Counterdiabatic field for a spin one-half and the superadiabatic Landau-Zener pulse

1. Premises and conventions

A two-level system has the basis states |↑⟩ and |↓⟩, with σz|↑⟩ = |↑⟩ and σz|↓⟩ = −|↓⟩. Its reference Hamiltonian is

H0(t) = (ħ/2)[Δ(t) σz + Ω(t) σx].

Δ and Ω are real angular frequencies, twice differentiable in time, and Ω > 0 throughout. A dot denotes d/dt. The evolution is unitary and obeys iħ ψ̇ = Hψ.

Define E = √(Δ² + Ω²) and the polar angle θ, with 0 < θ < π, by

cos θ = Δ/E, sin θ = Ω/E.

Then H0 = (ħE/2)(cos θ σz + sin θ σx). Its eigenvalues are ±ħE/2, and real normalised eigenvectors are, as (↑, ↓) components,

|+⟩ = (cos(θ/2), sin(θ/2)),
|−⟩ = (−sin(θ/2), cos(θ/2)).

Since cot θ = Δ/Ω, differentiation gives −θ̇/sin²θ = (Δ̇Ω − ΔΩ̇)/Ω². Multiplying by −sin²θ = −Ω²/E² yields

θ̇ = (Ω̇Δ − ΩΔ̇)/(Δ² + Ω²).   (1)

2. The counterdiabatic field

We seek a Hamiltonian H whose solutions follow the eigenvectors of H0 at any speed:

ψ±(t) = exp[∓(i/2)∫E dt] |±(t)⟩.

These two solutions are orthonormal at each time, so |ψ+⟩⟨ψ+| + |ψ−⟩⟨ψ−| = 1. Applying H to this identity and using the Schrödinger equation fixes H:

H = iħ( |ψ̇+⟩⟨ψ+| + |ψ̇−⟩⟨ψ−| ).

The derivative of the phase factors contributes (ħE/2)(|+⟩⟨+| − |−⟩⟨−|) = H0. The derivative of the eigenvectors contributes

H1 = iħ( |+̇⟩⟨+| + |−̇⟩⟨−| ).

From the components above, |+̇⟩ = (θ̇/2)|−⟩ and |−̇⟩ = −(θ̇/2)|+⟩. With σy|↑⟩ = i|↓⟩ and σy|↓⟩ = −i|↑⟩ one also finds σy|+⟩ = i|−⟩ and σy|−⟩ = −i|+⟩. Both derivatives therefore have the form −(i/2)θ̇ σy|±⟩, and completeness of |±⟩ gives

H1 = (ħ/2) θ̇ σy.   (2)

Under H0 + H1 a system that starts in an eigenvector of H0 stays in that eigenvector, up to a phase.

The time integral of the added angular frequency is

∫θ̇ dt = θ(end) − θ(start).   (3)

It depends on the end points of the sweep and not on its duration. If Δ/Ω runs from −∞ to +∞, θ runs from π to 0 and the signed area is −π. The reverse sweep has area +π. The magnitude is π in both cases.

3. Removing the σy control

The transverse part of H0 + H1 is (ħ/2)(Ω σx + θ̇ σy). Its length and azimuth are

Ω' = √(Ω² + θ̇²), φ = arctan(θ̇/Ω).   (4)

Because Ω > 0, φ lies between −π/2 and π/2, with Ω = Ω' cos φ and θ̇ = Ω' sin φ.

Let ψ' = Rψ with R = exp(iφσz/2). Differentiating ψ' gives its Hamiltonian,

H' = R(H0 + H1)R† + iħ Ṙ R†.

The matrix R is diagonal with entries exp(iφ/2) and exp(−iφ/2). It leaves σz unchanged. The upper right element of cos φ σx + sin φ σy is exp(−iφ), and conjugation by R multiplies it by exp(iφ), giving 1. The lower left element is the complex conjugate. Hence

R(Ω σx + θ̇ σy)R† = Ω' σx.

The remaining term is iħ(iφ̇σz/2) = −(ħ/2)φ̇ σz. Therefore

H' = (ħ/2)(Δ' σz + Ω' σx), Δ' = Δ − φ̇.   (5)

This Hamiltonian contains σz and σx alone. Since R is diagonal, ψ and ψ' have the same populations of |↑⟩ and |↓⟩ at every time.

When H' is applied in the laboratory, the state that follows the intended path is R|±⟩. It coincides with |±⟩ wherever φ = 0. At an end point with φ ≠ 0 the difference must be included, as is done in section 5.

4. The superadiabatic Landau-Zener pulse

Take Ω constant and Δ = vt with v > 0. Write D = Ω² + v²t². Equation (1) gives

θ̇ = −vΩ/D.

Thus θ̇/Ω = −v/D, and equation (4) becomes

φ = −arctan(v/D), Ω' = Ω √(1 + v²/D²).   (6)

For the detuning, Ḋ = 2v²t and

φ̇ = −[1/(1 + v²/D²)] × (−vḊ/D²) = vḊ/(D² + v²) = 2v³t/(D² + v²).

Inserting this into equation (5) gives

Δ' = vt [1 − 2v²/(D² + v²)] = vt (D² − v²)/(D² + v²).   (7)

Equations (6) and (7) define the pulse. As t → ±∞, D → ∞ and φ → 0, while the lower eigenvector passes from |↑⟩ to |↓⟩, up to phases. The pulse therefore transfers the full population for every v > 0.

The shape of the detuning depends on r = v/Ω². At t = 0, where D = Ω², its slope is

Δ̇'(0) = v(1 − r²)/(1 + r²).   (8)

For r ≤ 1, D > v at every t ≠ 0, so Δ' vanishes at t = 0 alone. For r > 1 the slope at the centre is negative and Δ' has two further zeros, where D = v:

t = ±t0, t0 = √(v − Ω²)/v.   (9)

The fast pulse thus crosses degeneracy three times. Its transverse frequency peaks at t = 0, where D is smallest, with Ω'(0) = Ω√(1 + r²).

5. Error from a finite window

Let the sweep run from −T/2 to T/2, with end detunings ∓Δm and v = 2Δm/T. The system is prepared in |−⟩ at the start, and |−⟩ at the end is the target. Since D is even in t, φ has the same value φe at both ends. The factor sin θ also has a common value, se = Ω/√(Ω² + Δm²).

From R = cos(φ/2) + i sin(φ/2)σz and ⟨−|σz|−⟩ = −cos θ,

|⟨−|R|−⟩|² = cos²(φ/2) + sin²(φ/2)cos²θ = 1 − sin²θ sin²(φ/2).

Define the angle between two normalised states a and b as arccos|⟨a|b⟩|. At each end the angle between |−⟩ and R|−⟩ is β, where

sin β = se |sin(φe/2)|.

Unitary evolution preserves this angle, and the angle obeys the triangle inequality. The final state is therefore at most 2β from the target. For 2β ≤ π/2 the lost population satisfies

L ≤ sin²(2β).   (10)

The loss itself follows from the two solutions of section 2. With S = ∫E dt taken from 0 to T/2, and with subscripts i and f for start and end,

U = exp(iS)|−f⟩⟨−i| + exp(−iS)|+f⟩⟨+i|,
L = 1 − |⟨−f|R U R†|−i⟩|².   (11)

Here R is evaluated at φe, and integration gives

S = (T/4)√(Ω² + Δm²) + [Ω²/(2v)] arsinh(Δm/Ω).

6. Illustration: a niobium flux qubit at its degeneracy point

Consider a model flux qubit with a niobium loop. No material constant of niobium enters the model. The states |↑⟩ and |↓⟩ carry opposite persistent currents of magnitude Ip, and δΦ is the loop flux measured from the degeneracy point. The energies of the two current states are ±Ip δΦ, so that

Δ = 2Ip δΦ/ħ.

The model takes Ip as constant and allows both the flux bias and the tunnel frequency Ω' to be programmed. The assumed parameters are Ip = 300 nA and a reference tunnel frequency Ω = 6 ns⁻¹. The reference flux rises linearly from −0.005 Φ0 to +0.005 Φ0, with Φ0 = h/(2e) and e the elementary charge, in T = 1 ns.

The end detuning and sweep rate are

Δm = 2Ip × 0.005 Φ0/ħ = 58.8 ns⁻¹,
v = 2Δm/T = 118 ns⁻².

Hence r = 3.27, and the pulse has three crossings.

Time t is varied over the central part of the sweep, with Ω = 6 ns⁻¹ and v = 118 ns⁻² held fixed, and the corrected controls Δ' and Ω' are plotted with the linear reference detuning Δ. The corrected detuning crosses zero three times and runs backwards through the centre, where Ω' has its peak. Away from the centre Δ' approaches the reference line and Ω' falls back towards Ω.

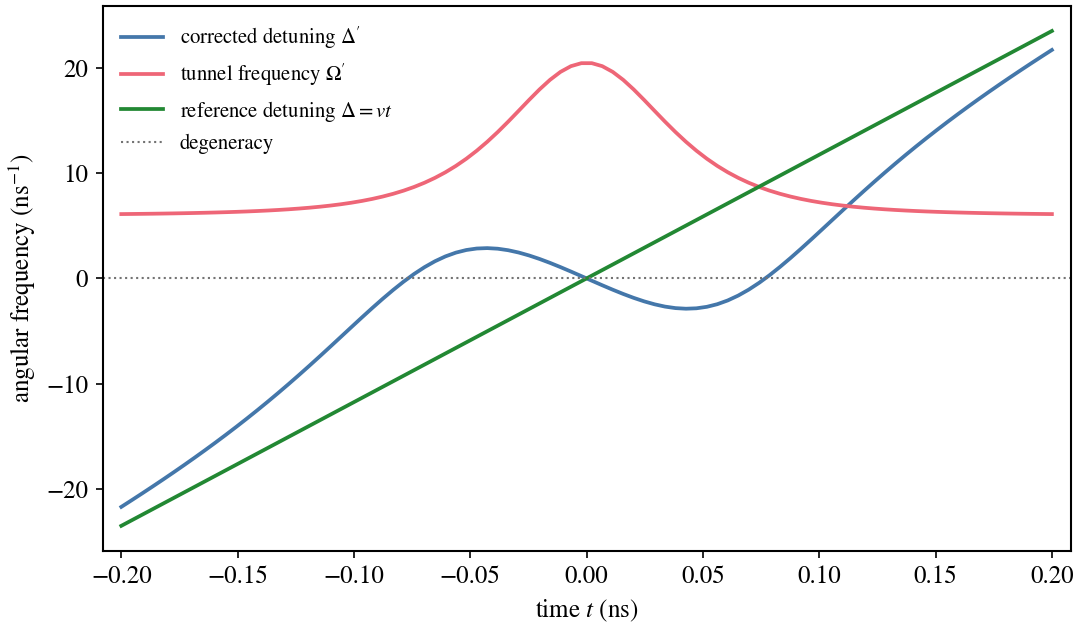

For an uncorrected linear sweep from t = −∞ to +∞ with these v and Ω, the Landau-Zener formula gives the probability of remaining in the initial current state as

P = exp[−πΩ²/(2v)] = 0.618.

The corrected pulse has these features:

Peak tunnel frequency: Ω'(0) = 20.5 ns⁻¹.
Slope of the detuning at the centre, relative to v: −0.829.
Outer zeros of the detuning: t = ±0.0768 ns.
Azimuth at both ends: φe = −0.0336 rad.

Equation (10) bounds the population lost from the target ground state by 1.16 × 10⁻⁵. Equation (11) gives the loss as L = 2.23 × 10⁻⁶. In this model, the corrected pulse therefore carries the qubit from the ground state on one side of degeneracy to the ground state on the other with probability 1 − L.